# Abrupt bifurcation to chaotic scattering

## Model and conventions

A classical particle of mass $m$ and energy $E>0$ moves in a plane among equal circular hills. The potential $V(r)$ of one hill, with $r$ measured from its centre, obeys three premises.

1. $V$ is continuous, falls strictly from $E_m$ at $r=0$ to zero at $r=R$, and vanishes beyond $R$.
2. For $r<R$ it is a smooth function of $r^2$, with $V=E_m-\tfrac12 m\omega^2r^2+O(r^4)$ and $\omega>0$.
3. The function $h(r)=-rV'(r)/[2(E_m-V)]$ does not increase with $r$. By the first two premises it starts at $h(0)=1$ and is zero beyond $R$.

Three hills stand at the corners of a triangle with shortest side $D_{\min}>2R$ and largest angle $\alpha_{\max}$. We take the triangle to be acute, with a margin set by the size of the hills:

$$\alpha_{\max}+2\beta<\frac{\pi}{2},\qquad \beta=\arcsin\frac{2R}{D_{\min}}. \tag{1}$$

We write $\Delta=E_m-E$, and $v=\sqrt{2E/m}$ for the speed between the hills. Angles and angular momenta count positive anticlockwise. The signed impact parameter at a hill is $b=L/(mv)$, where $L$ is the angular momentum about its centre.

An *encounter* is a passage through a disc $r<R$, and a *leg* is the straight flight between two encounters. The *itinerary* of an orbit is the sequence of hills it meets. An orbit is *trapped* if it has infinitely many encounters in both directions of time. The symbol $o(1)$ denotes a term that vanishes as $\Delta\to0^+$.

## Problem 1. How far can one hill turn an orbit?

Let $\Theta(b)$ be the polar angle that the particle sweeps about an isolated hill between its incoming and outgoing asymptotes, so that the deflection is $\pi-|\Theta|$. Show that the deflection is at most $\pi/2$ for $E>E_m$, and that $\Theta(b)$ is monotonic for $E<E_m$.

**Solution.** Introduce the kinetic energy $T=E-V$ and the variable $\rho=r\sqrt{T/E}$, which increases with $r$ wherever $T>0$. Conservation of energy and angular momentum gives the radial speed $v\sqrt{\rho^2-b^2}/r$ and the angular velocity $vb/r^2$. The turning point $r_0$ lies at $\rho=|b|$, and

$$\Theta(b)=2\int_{r_0}^{\infty}\frac{b\,\mathrm dr}{r\sqrt{\rho^2-b^2}}. \tag{2}$$

This is odd in $b$, so take $b>0$. Define $g=\mathrm d\ln r/\mathrm d\ln\rho$ as a function of $\rho$ and substitute $\rho=b/\sin\theta$:

$$\Theta(b)=2\int_0^{\pi/2}g\!\left(\frac{b}{\sin\theta}\right)\mathrm d\theta. \tag{3}$$

From $\mathrm d\ln\rho/\mathrm d\ln r=1-rV'/(2T)$ and $E_m-V=T+\Delta$ we get

$$g=\frac{1}{1+h\,(1+\Delta/T)}. \tag{4}$$

For $E>E_m$ we have $\Delta<0$, so both $h$ and $1+\Delta/T$ lie between 0 and 1. Then $\tfrac12\le g\le1$, and (3) gives $\pi/2\le|\Theta|\le\pi$. The deflection is at most $\pi/2$, and a head-on orbit crosses the summit undeflected.

For $E<E_m$ we have $\Delta>0$, and neither $h$ nor $1+\Delta/T$ increases outwards. Hence $g$ rises monotonically from 0 at $T=0$ to 1 outside the hill. By (3), $\Theta$ rises monotonically from $\Theta(0)=0$, a head-on reflection, to $\Theta(R)=\pi$, a free passage.

## Problem 2. The hill just below its summit energy

Find the scale of the impact parameter at which a fixed deflection above $\pi/2$ occurs as $\Delta\to0^+$, and the limiting form of $\Theta$ on that scale.

**Solution.** Put $t=T/\Delta$ and keep it bounded. Premise 2 then gives $r^2=2\Delta(1+t)/(m\omega^2)$ and $h=1$, each with a relative correction of order $\Delta$. In the limit,

$$\rho^2=4b_0^2\,t(1+t),\qquad b_0=\frac{\Delta}{m\omega v}. \tag{5}$$

With $\xi=\rho/b_0$ this reads $1+\xi^2=(1+2t)^2$, and (4) becomes

$$g=\frac{t}{1+2t}=\frac12\left(1-\frac{1}{\sqrt{1+\xi^2}}\right).$$

Since $0\le g\le1$, dominated convergence lets us take the limit inside (3). At fixed $s=b/b_0>0$,

$$\Theta\to\int_0^{\pi/2}\left(1-\frac{\sin\theta}{\sqrt{\sin^2\theta+s^2}}\right)\mathrm d\theta=\frac{\pi}{2}-\arcsin\frac{1}{\sqrt{1+s^2}}=\arctan s.$$

For the slope, differentiate (3) and return to the variable $\xi$:

$$b_0\Theta'(b)=2\int_{\xi>s}\frac{\mathrm dg}{\sqrt{\xi^2-s^2}}.$$

Because $g$ rises by at most 1, the part $\xi>K$ contributes at most $2/\sqrt{K^2-s^2}$, which a large $K$ makes as small as we wish. On the remaining part, $g$ converges together with its derivatives as a function of $\xi^2$. Therefore, uniformly on bounded intervals of $s$,

$$\Theta(b_0s)\to\arctan s,\qquad b_0\Theta'(b_0s)\to\frac{1}{1+s^2}. \tag{6}$$

Any chosen deflection above $\pi/2$ and up to $\pi$ thus becomes available once $E$ drops below $E_m$. It occurs at an impact parameter of order $b_0$, and $b_0$ shrinks in proportion to $E_m-E$.

## Problem 3. Linking the encounters

Derive a relation among three successive impact parameters $b_{n-1}$, $b_n$, $b_{n+1}$. Use it to show that no orbit is trapped for $E>E_m$.

**Solution.** A straight leg cannot return to the disc it left, so successive hills differ. Let the vector from the centre $\mathbf X_n$ of the $n$th hill to the next centre $\mathbf X_{n+1}$ have length $D_n$ and direction angle $\gamma_n$. Let the leg between them have unit vector $\mathbf e$ and direction angle $\varphi_n$.

For a point $\mathbf x$ on the leg, $b_n=(\mathbf x-\mathbf X_n)\times\mathbf e$ and $b_{n+1}=(\mathbf x-\mathbf X_{n+1})\times\mathbf e$, where the cross product means its component normal to the plane. Subtraction gives

$$b_n-b_{n+1}=D_n\sin(\varphi_n-\gamma_n).$$

The incoming asymptote at hill $n$ lies at the polar angle $\varphi_{n-1}+\pi$, so $\varphi_n=\varphi_{n-1}+\pi+\Theta(b_n)$ modulo $2\pi$.

Define $\alpha_n=\gamma_n-\gamma_{n-1}-\pi$, reduced to the interval $(-\pi,\pi]$. This is the signed angle at hill $n$ from the previous centre to the next. It is zero if the orbit returns to the hill it came from, and plus or minus the angle of the triangle if it goes on to the third hill. Eliminating the $\varphi_n$ gives

$$\Theta(b_n)=\alpha_n+\arcsin\frac{b_n-b_{n+1}}{D_n}+\arcsin\frac{b_n-b_{n-1}}{D_{n-1}}. \tag{7}$$

Every encounter has $|b|<R$, so each arcsine is smaller than $\beta$ in magnitude. By (1), the right side of (7) is smaller than $\pi/2$ in magnitude.

For $E>E_m$, Problem 1 gives $\pi/2\le|\Theta|\le\pi$, so (7) has no solution. No encounter can then have both a predecessor and a successor. **Above $E_m$ an orbit has at most two encounters, and none is trapped.**

## Problem 4. All itineraries appear at once

Show that for every sufficiently small $\Delta>0$, each two-sided infinite itinerary without immediate repetition of a hill belongs to one trapped orbit, and to no second one.

**Solution.** First we check that the third hill obstructs no leg. By (1), each angle of the triangle is $\pi$ minus two angles smaller than $\pi/2-2\beta$, so it exceeds $4\beta$. Each centre therefore lies more than $D_{\min}\sin\beta=2R$ from the opposite side, and also from the bisectors of the other two angles. A leg stays within $R$ of a side and so misses the third disc.

Choose a fixed $S$ with $\arctan S>\alpha_{\max}+2\beta$, and write $F(s)=\Theta(b_0s)$. By (6), for small $\Delta$ we have $F(S)>\alpha_{\max}+2\beta$, and $F'$ has a positive lower bound on $[-S,S]$ that is independent of $\Delta$. Since $\Theta$ is monotonic, every solution of (7) has $|s_n|\le S$, where $s_n=b_n/b_0$.

For a given itinerary, (7) now takes the form

$$s_n=F^{-1}\!\left(\alpha_n+\arcsin\frac{b_0(s_n-s_{n+1})}{D_n}+\arcsin\frac{b_0(s_n-s_{n-1})}{D_{n-1}}\right).$$

The right side maps the set of sequences with $|s_n|\le S$ into itself. In the supremum norm its Lipschitz constant $\kappa$ is of order $b_0/D_{\min}$, which is below 1 for small $\Delta$, whatever the itinerary. Banach's fixed-point theorem gives a unique solution. The arcsines vanish with $b_0$, so

$$s_n=\tan\alpha_n+o(1). \tag{8}$$

If two itineraries agree from encounter $-k$ to encounter $k$, iterating the contraction shows that their values of $s_0$ differ by at most $2S\kappa^k$. Different itineraries give different orbits. The trapped orbits, recorded at one encounter, are therefore a continuous one-to-one image of the space of itineraries, which is a Cantor set.

This set is *fully developed*: at every encounter both other hills are allowed, and each encounter has $2^n$ continuations of $n$ steps. The growth rate $\ln2$ of their number is the same for all small $\Delta>0$, whereas no trapped orbit exists for $\Delta<0$. This jump is the abrupt bifurcation.

## Problem 5. Stretching per bounce

Find the factor by which one encounter magnifies the separation of neighbouring orbits, and show that the trapped set is hyperbolic.

**Solution.** Put $\ell_n=\sqrt{D_n^2-(b_n-b_{n+1})^2}$ and differentiate (7):

$$\Theta'(b_n)\,\mathrm db_n=\frac{\mathrm db_n-\mathrm db_{n+1}}{\ell_n}+\frac{\mathrm db_n-\mathrm db_{n-1}}{\ell_{n-1}}.$$

The ratio $q_n=\mathrm db_{n+1}/\mathrm db_n$ therefore obeys

$$q_n=1-\ell_n\Theta'(b_n)+\frac{\ell_n}{\ell_{n-1}}\left(1-\frac{1}{q_{n-1}}\right). \tag{9}$$

Suppose $|q_{n-1}|\ge1$. The first and last terms then stay bounded as $\Delta\to0^+$. In the middle term, $\ell_n\to D_n$, and (6) and (8) give $b_0\Theta'(b_n)\to\cos^2\alpha_n$. The stretching factor $\Lambda_n=|q_n|$ is

$$\Lambda_n=\frac{D_n\cos^2\alpha_n}{b_0}\,[1+o(1)]=\frac{m\omega vD_n\cos^2\alpha_n}{E_m-E}\,[1+o(1)]. \tag{10}$$

The triangle is acute, so $\cos^2\alpha_n$ has a positive lower bound. For small $\Delta$ all the factors consequently lie between $\Lambda_-=C_-E_m/\Delta$ and $\Lambda_+=C_+E_m/\Delta$, with positive constants $C_\pm$ independent of $\Delta$.

The cone of displacements with $|q|\ge1$ is thus mapped strictly into itself and stretched at every step. The differentiated relation is symmetric between past and future, so the cone $|q|\le1$ has the same property backwards in time. By the cone criterion, the trapped set is uniformly hyperbolic.

## Problem 6. Dimension of the singularity set

Send a parallel beam at one hill along the bisector of its angle, entering between the other two hills, with impact parameters $|b_1|<R$. The *deflection function* is the final direction of flight as a function of $b_1$. Find its set of singularities $\Sigma$ and the box dimension

$$d=\lim_{\varepsilon\to0}\frac{\ln N(\varepsilon)}{\ln(1/\varepsilon)},$$

where $N(\varepsilon)$ is the least number of intervals of length $\varepsilon$ that cover $\Sigma$.

**Solution.** By the distances found in Problem 4, the incoming beam misses the other two discs. The first encounter obeys (7) and (9) with their last terms omitted, and with $\alpha_1$ equal to plus or minus half the angle at that corner.

Call an *interval of generation $n$* a set of $b_1$ whose first $n+1$ encounters follow a given itinerary with all $|s_k|\le S$. Generation 0 is the interval $|s_1|\le S$.

As $s_{n+1}$ runs over $[-S,S]$, the outgoing leg swings across both other hills. Each interval therefore contains two intervals of the next generation, on which $s_{n+2}$ in turn runs over $[-S,S]$. By (8) they lie near two different values of $\tan\alpha_{n+1}$, so the gap between them has a width in $s_{n+1}$ with a fixed positive lower bound.

Orbits in the gap escape between the two hills, over a range of directions that does not shrink with $n$. A point that belongs to intervals of all generations has such gaps arbitrarily close to it, so the deflection function has no limit there. Any other point has finitely many encounters, and the deflection function is continuous there because $\Theta$ is continuous modulo $2\pi$. Thus $\Sigma$ is the Cantor set of those $b_1$ whose orbits never leave.

We have $|\mathrm db_{n+1}/\mathrm db_1|=\Lambda_1\cdots\Lambda_n$. Hence $\Sigma$ is covered by $2^n$ intervals of length at most $2Sb_0\Lambda_-^{-n}$. It also contains $2^n$ points, one from each interval, that are separated by at least a constant times $b_0\Lambda_+^{-n}$. These two counts give

$$\frac{\ln2}{\ln\Lambda_+}\le d\le\frac{\ln2}{\ln\Lambda_-}.$$

Since $\ln\Lambda_\pm=\ln(E_m/\Delta)+\ln C_\pm$, the ratio of the bounds tends to 1. We obtain the Bleher–Grebogi–Ott law

$$d=\frac{\ln2}{\ln[E_m/(E_m-E)]}\,[1+o(1)],\qquad E\to E_m^-. \tag{11}$$

The dimension goes to zero continuously at $E_m$, although the set of itineraries changes abruptly.

## Problem 7. More than three hills

Which conclusions survive when further equal hills are added? Examine also five hills on a regular pentagon, with $R$ small enough that a leg between neighbours misses the other discs.

**Solution.** Take any triple that obeys (1), and let the added discs keep clear of its discs, its legs and the beam. Orbits confined to the triple are unchanged. The triple therefore acquires its fully developed hyperbolic Cantor set as $E$ drops below $E_m$. The set of beam orbits that never leave contains the old $\Sigma$, so its dimension is at least $\ln2/\ln\Lambda_+$.

The absence of all trapping above $E_m$ depends on the angles. An orbit round the pentagon with equal $b_n$ satisfies (7) if $\Theta(b)=3\pi/5$.

At $\Delta=0$, equation (4) gives $g\to\tfrac12$ for $\rho\to0$, so $\Theta\to\pi/2$ as $b\to0^+$. Some small $b$ therefore has $\Theta<3\pi/5$, and by continuity this persists for $E$ slightly above $E_m$. Since $\Theta(R)=\pi$, the intermediate value theorem supplies a solution. The pentagon thus traps an orbit already above $E_m$.

## Problem 8. Three Gaussian hills on an equilateral triangle

Place three Gaussian hills of width $\sigma$ on an equilateral triangle of side $D$. To meet premise 1, cut each off at $R$ and shift it to be continuous there:

$$V=E_m\frac{e^{-u}-c}{1-c}\quad(r<R),\qquad u=\frac{r^2}{2\sigma^2},\qquad U=\frac{R^2}{2\sigma^2},\qquad c=e^{-U}.$$

The assumed parameters of this model are $R/\sigma$ = 5 and $D/\sigma$ = 40. Write $\delta=(E_m-E)/E_m$.

(a) Verify the premises and find the stretching factors.

(b) Compare them with those of the two simplest periodic orbits, computed from the full integral (2) at $\delta$ = 0.001.

(c) Find $d$ as a function of $\delta$.

**Solution (a).** Expansion at the summit gives $m\omega^2=E_m/[(1-c)\sigma^2]$. Differentiation gives $h=u/(e^u-1)$, which decreases because its reciprocal is a power series in $u$ with positive coefficients.

Here $\alpha_{\max}+2\beta$ = 1.553 rad, which is below $\pi/2$ = 1.571, so (1) holds. No orbit is trapped for $\delta<0$, and the full Cantor set is present for all small $\delta>0$.

Equation (5) becomes

$$b_0=\sigma\delta\sqrt{\frac{1-c}{2(1-\delta)}}.$$

A return bounce has $\alpha_n=0$, and an onward bounce has $|\alpha_n|=\pi/3$. The leading terms of (10) are

$$\Lambda_{\rm r}=\frac{D}{b_0},\qquad \Lambda_{\rm o}=\frac{D}{4b_0}. \tag{12}$$

**Solution (b).** Put $f(u)=u\,[1-e^{-u}-(1-c)\delta]$, and let $u_0$ be the value of $u$ at the turning point. Splitting (2) at $r=R$ gives

$$\Theta=\int_{u_0}^{U}\frac{\mathrm du}{u}\sqrt{\frac{f(u_0)}{f(u)-f(u_0)}}+2\arcsin\frac bR,\qquad b^2=\frac{2\sigma^2f(u_0)}{(1-c)(1-\delta)}.$$

The orbit that shuttles between two hills has $b_n=0$. Its slope $\Theta'(0)=2\int_{r_0}^\infty \mathrm dr/(r\rho)$ follows from (2) as the limit of $\Theta/b$.

The orbit that circles the triangle has equal $b_n$, fixed by $\Theta(b)=\pi/3$. Numerical solution gives $b/b_0$ = 1.72, against the limit $\sqrt3$ = 1.73 from (8).

Both orbits have $\ell_n=D$ and a constant ratio $q_n=-\Lambda$, so (9) reduces to

$$\Lambda+\frac1\Lambda=D\,\Theta'(b)-2.$$

| Orbit | $\Lambda$ from the full integral | Leading term (12) |
|---|---|---|
| Shuttling between two hills | 5.66 × 10⁴ | 5.65 × 10⁴ |
| Circling the triangle | 1.43 × 10⁴ | 1.41 × 10⁴ |

**Solution (c).** After the first encounter, each step of an itinerary shortens its interval by $\Lambda_{\rm r}$ or by $\Lambda_{\rm o}$. With these two factors the covering number obeys $N(\varepsilon)=N(\Lambda_{\rm r}\varepsilon)+N(\Lambda_{\rm o}\varepsilon)$. Inserting $N\propto\varepsilon^{-d}$ gives

$$\Lambda_{\rm r}^{-d}+\Lambda_{\rm o}^{-d}=1. \tag{13}$$

Put $M=D/(2b_0)$, so that $\Lambda_{\rm r}=2M$ and $\Lambda_{\rm o}=M/2$. Then (13) reads $M^d=2\cosh(d\ln2)$, and its logarithm gives $\log_2M=1/d+O(d)$.

Raising or lowering both factors by the relative error $o(1)$ of (10) brackets the dimension of $\Sigma$ and shifts $\log_2M$ by $o(1)$. Hence

$$\frac1d=\log_2\frac{C}{\delta}+o(1),\qquad C=\frac{D}{\sigma\sqrt{2(1-c)}}, \tag{14}$$

with $C$ = 28.3 for the assumed geometry.

| $\delta$ | $\Lambda_{\rm r}$ | $\Lambda_{\rm o}$ | $d$ from (13) | $1/\log_2(C/\delta)$ | $d\,\log_2(1/\delta)$ |
|---|---|---|---|---|---|
| 0.001 | 5.65 × 10⁴ | 1.41 × 10⁴ | 0.06773 | 0.06762 | 0.675 |
| 1 × 10⁻⁵ | 5.66 × 10⁶ | 1.41 × 10⁶ | 0.04670 | 0.04666 | 0.776 |
| 1 × 10⁻⁷ | 5.66 × 10⁸ | 1.41 × 10⁸ | 0.03563 | 0.03562 | 0.829 |
| 1 × 10⁻⁹ | 5.66 × 10¹⁰ | 1.41 × 10¹⁰ | 0.02881 | 0.02880 | 0.861 |

The last column rises towards 1, the limit required by (11). Just below the summit energy of the three Gaussian hills, each tenfold reduction of $E_m-E$ multiplies both stretching factors by ten and adds $\log_2 10$ = 3.32 to $1/d$, up to terms that vanish as $E\to E_m^-$.

The dimension $d$ from (13) is plotted against $\delta$ for $R/\sigma$ = 5 and $D/\sigma$ = 40, together with the asymptotic forms (14) and (11). It falls only logarithmically as $E$ approaches $E_m$, and the form (14), which keeps the constant $C$, is almost indistinguishable from it. The leading law (11) lies above both and is approached slowly: even at $\delta$ = 1 × 10⁻⁹, $d$ is only 0.861 times that estimate.

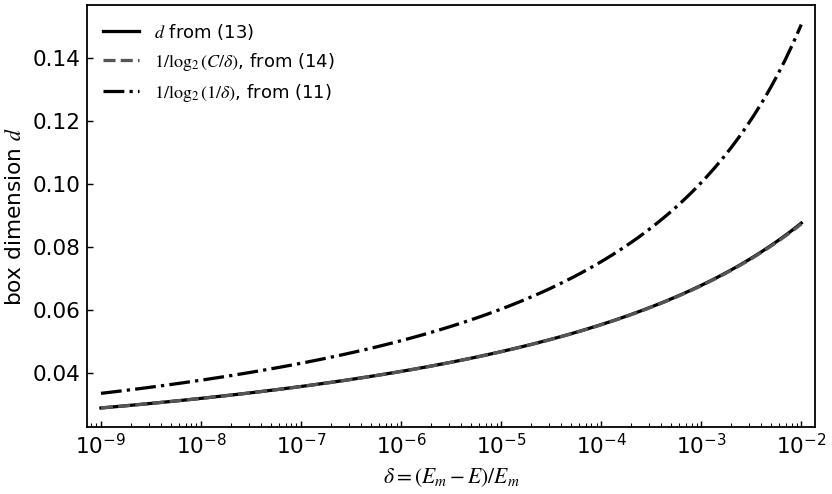

